# Delay of inertial pull-in from the critical point

## Problem

A rigid silicon plate in vacuum hangs parallel to a fixed electrode. It moves along its normal on four equal silicon flexures.

**Data**

| quantity | symbol | value |
|---|---|---|
| side of the square plate | $a$ | 200 µm |
| gap at zero bias | $g$ | 2 µm |
| flexure length, along [100] | $L$ | 200 µm |
| flexure width | $b$ | 5 µm |
| flexure thickness, along the motion | $d$ | 2 µm |
| moving mass (assumed) | $m$ | 2 × 10⁻¹⁰ kg |
| relative voltage step | $e$ | 10⁻⁴ |

Elastic constants of silicon, compiled values by Oses (2018): $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa.

**Premises**

- Displacement $x$ is counted from the unbiased position, positive toward the fixed electrode.
- Both electrodes are equipotentials with equal work functions. The field is uniform between them, and fringing is left out.
- Flexures are massless, slender and linear. Each is clamped at its anchor, keeps zero slope at the plate and carries no axial force.
- There is no damping. An ideal source holds the voltage after the step.
- Collapse means $x=g$.

The bias is raised quasistatically to the static pull-in voltage $V_{PI}$, where the plate is at rest at the critical point. At $t=0$ it jumps to $V_{PI}(1+e)$, with $e>0$.

**Find**

1. the stiffness $k$, the angular frequency $\omega_0=\sqrt{k/m}$ and $V_{PI}$;
2. the collapse time to leading order in small $e$;
3. the next term, and bounds on the collapse time;
4. the step that gives a delay of about 500 µs.

## Solution

### 1. Stiffness, frequency, pull-in voltage

**Modulus.** Uniaxial stress along [100] leaves the side faces free:

$$0=C_{12}\varepsilon_1+(C_{11}+C_{12})\varepsilon_2 .$$

Insert $\varepsilon_2$ into $\sigma_1=C_{11}\varepsilon_1+2C_{12}\varepsilon_2$:

$$E=\frac{\sigma_1}{\varepsilon_1}=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}} .$$

Result: $E$ = 130 GPa.

**Flexure.** With $\xi$ the position along the flexure divided by $L$, the end conditions give the shape $x(3\xi^2-2\xi^3)$. The second moment of area is $bd^3/12$. The bending energy is

$$U=\frac{E\,bd^3}{24L^3}\,x^2\int_0^1(6-12\xi)^2d\xi=\frac{E\,bd^3}{2L^3}\,x^2 ,$$

since the integral equals 12. One flexure therefore has stiffness $Ebd^3/L^3$, and four in parallel have

$$k=\frac{4Ebd^3}{L^3} .$$

Insert: $k$ = 4 × (130 GPa)(5 µm)(2 µm)³/(200 µm)³ = 2.60 N/m.

Then $\omega_0$ = [(2.60 N/m)/(2 × 10⁻¹⁰ kg)]$^{1/2}$ = 1.14 × 10⁵ s⁻¹.

**Critical point.** With $A=a^2$, static balance reads

$$kx=\frac{\varepsilon_0AV^2}{2(g-x)^2}
\quad\Rightarrow\quad
V^2=\frac{2k}{\varepsilon_0A}\,x(g-x)^2 .$$

The derivative of $x(g-x)^2$ is $(g-x)(g-3x)$. On $0<x<g$ the voltage thus peaks at $x=g/3$:

$$V_{PI}^2=\frac{8kg^3}{27\varepsilon_0A} .$$

Units: (N/m) m³/[(F/m) m²] = N m/F = V².

Result: $V_{PI}$ = 4.17 V. The step is $eV_{PI}$ = 0.417 mV.

### 2. Collapse time to leading order

**Scaled equation.** Let $q$ be the fraction of the remaining gap that the plate has crossed, and $\tau$ the scaled time:

$$x=\frac g3+\frac{2g}{3}q,\qquad \tau=\omega_0t,\qquad \eta=(1+e)^2-1=2e+e^2 .$$

The start is $q=0$, $dq/d\tau=0$. Collapse is $q=1$. Newton's equation

$$m\ddot x=-kx+\frac{\varepsilon_0AV^2}{2(g-x)^2}$$

becomes, with $V^2=(1+\eta)V_{PI}^2$ and $g-x=\tfrac{2g}{3}(1-q)$,

$$\frac{d^2q}{d\tau^2}=-\frac12-q+\frac{1+\eta}{2(1-q)^2} .$$

**First integral.** Multiply by $2\,dq/d\tau$ and integrate from the start:

$$\left(\frac{dq}{d\tau}\right)^2=-q-q^2+(1+\eta)\frac{q}{1-q}=\frac{q\,(q^2+\eta)}{1-q} .$$

The right side is positive for $0<q<1$, and the initial acceleration is $\eta/2>0$. The plate therefore moves toward the electrode without turning back. Its scaled collapse time is

$$\tau_c=\int_0^1\sqrt{\frac{1-q}{q\,(q^2+\eta)}}\;dq .$$

No small-$e$ approximation has entered so far.

**Small step.** Put $q=\sqrt\eta\,z$:

$$\tau_c=\eta^{-1/4}\int_0^{1/\sqrt\eta}\sqrt{\frac{1-\sqrt\eta\,z}{z(1+z^2)}}\;dz .$$

As $\eta\to0$ the integral tends to

$$J=\int_0^\infty\frac{dz}{\sqrt{z(1+z^2)}} .$$

The limit may be taken under the integral, because the integrand stays below that of $J$, which is integrable. With $w=z^2$,

$$J=\frac12\int_0^\infty\frac{w^{-3/4}}{(1+w)^{1/2}}\,dw
=\frac12B\!\left(\tfrac14,\tfrac14\right)=\frac{\Gamma(1/4)^2}{2\sqrt\pi} .$$

Here $B$ is the beta function. Since $\eta/(2e)\to1$, the leading law is

$$\boxed{\,t_c\simeq\frac{2^{-1/4}}{\omega_0e^{1/4}}\;\frac{\Gamma(1/4)^2}{2\sqrt\pi}\,}$$

The numerical prefactor $2^{-1/4}J$ is 3.12, so $t_c\simeq$ 3.12$/(\omega_0e^{1/4})$.

For the given step: $t_c\simeq$ 3.12/[(1.14 × 10⁵ s⁻¹)(10⁻⁴)$^{1/4}$] = 273.5 µs.

**Where the time goes.** The substitution $z\to1/z$ maps the part of $J$ from 0 to 1 onto the part from 1 to $\infty$. The two parts are equal. To leading order, half the delay passes before $q=\sqrt\eta$, which is a travel of

$$\frac{2g}{3}\sqrt\eta .$$

Here this is 18.9 nm, out of a remaining gap $2g/3$ of 1330 nm.

### 3. Next term and bounds

Compare $\tau_c$ with $P=J\eta^{-1/4}$. Undoing the scaling gives

$$P=\int_0^\infty\frac{dq}{\sqrt{q(q^2+\eta)}} .$$

The difference is therefore

$$P-\tau_c=\int_0^1\frac{1-\sqrt{1-q}}{\sqrt{q(q^2+\eta)}}\,dq+\int_1^\infty\frac{dq}{\sqrt{q(q^2+\eta)}} .$$

Both integrands are positive and grow as $\eta$ falls. By monotone convergence the difference rises to its value at $\eta=0$.

- Second integral at $\eta=0$: $\int_1^\infty q^{-3/2}dq=2$.
- First integral at $\eta=0$, with $q=\sin^2\theta$:

$$\int_0^{\pi/2}\frac{2\cos\theta}{1+\cos\theta}\,d\theta=\bigl[2\theta-2\tan(\theta/2)\bigr]_0^{\pi/2}=\pi-2 .$$

The sum is $\pi$. Hence, for every $e>0$ within the premises,

$$J\eta^{-1/4}-\pi<\omega_0t_c<J\eta^{-1/4} ,$$

and for $e\to0$

$$\omega_0t_c=2^{-1/4}J\,e^{-1/4}-\pi+o(1) .$$

Replacing $\eta$ by $2e$ in $P$ changes it by a term of order $e^{3/4}$, which vanishes in this limit.

The correction to the time is $-\pi/\omega_0$, half a period of the unbiased resonator. It does not depend on the step. Here it is −27.6 µs.

**Numerical check.** The same substitution $q=\sin^2\theta$ removes the endpoint singularity from the collapse integral:

$$\omega_0t_c=2\int_0^{\pi/2}\frac{\cos^2\theta}{\sqrt{\sin^4\theta+\eta}}\,d\theta .$$

Times in µs for this plate:

| $e$ | leading law | $(J\eta^{-1/4}-\pi)/\omega_0$ | full integral |
|---|---|---|---|
| 10⁻² | 86.47 | 58.82 | 61.68 |
| 10⁻³ | 153.8 | 126.2 | 127.8 |
| 10⁻⁴ | 273.5 | 245.9 | 246.8 |
| 10⁻⁵ | 486.3 | 458.7 | 459.2 |

For the given step the leading law exceeds the full integral by 10.8 percent. The two-term value falls short of it by 0.36 percent.

The leading law and the two-term value are compared with the full integral as the relative step $e$ varies, with $\omega_0$ held at 1.14 × 10⁵ s⁻¹. Toward small steps the two-term value merges with the full integral, while the leading law stays above both by nearly the constant time $\pi/\omega_0$. Toward large steps the full integral rises visibly above the two-term value but remains below the leading law.

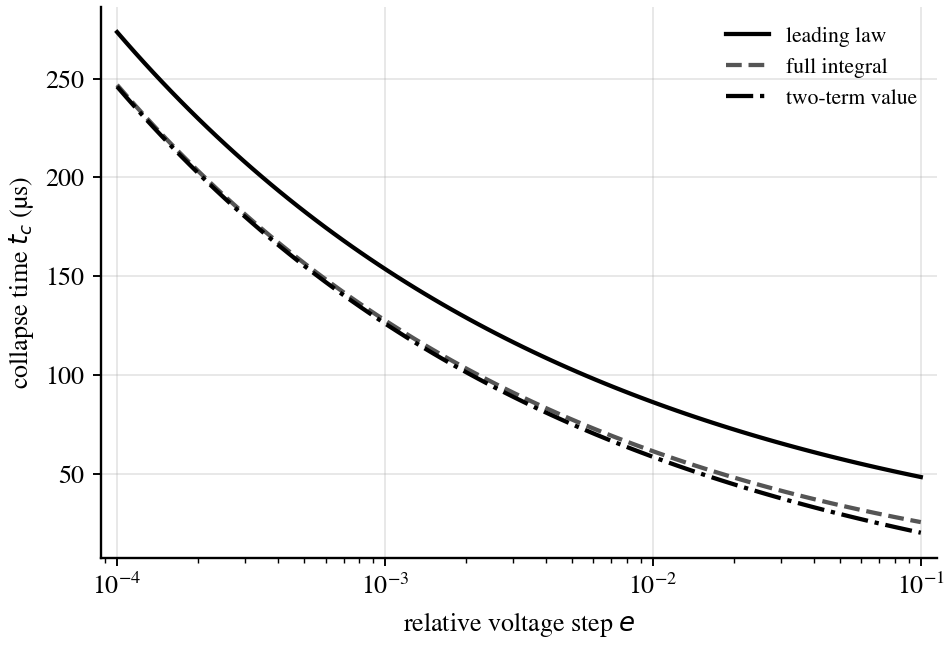

### 4. Step for a chosen delay

Let $t_*$ be the target. Set the two-term value equal to $\omega_0t_*$ and solve for the step:

$$\eta_*=\left(\frac{J}{\omega_0t_*+\pi}\right)^4,\qquad e_*=\sqrt{1+\eta_*}-1 .$$

- Scaled target: $\omega_0t_*$ = (1.14 × 10⁵ s⁻¹)(500 µs) = 57.0.
- Relative step: $e_*$ = 7.22 × 10⁻⁶.
- Voltage step: $e_*V_{PI}$ = 0.0301 mV.

Check: the full integral at $e_*$ gives 500.5 µs. This lies above the target, as the lower bound requires.

In the leading law $e\propto t_c^{-4}$. Doubling the delay then takes one sixteenth of the step.

## Results

- $k$ = 2.60 N/m, $\omega_0$ = 1.14 × 10⁵ s⁻¹, $V_{PI}$ = 4.17 V.
- Leading-order delay: 273.5 µs. Full integral: 246.8 µs.
- Step for a delay of about 500 µs: 0.0301 mV above $V_{PI}$.

The frequency and all times rest on the assumed mass and belong to the model plate. $V_{PI}$ does not contain the mass.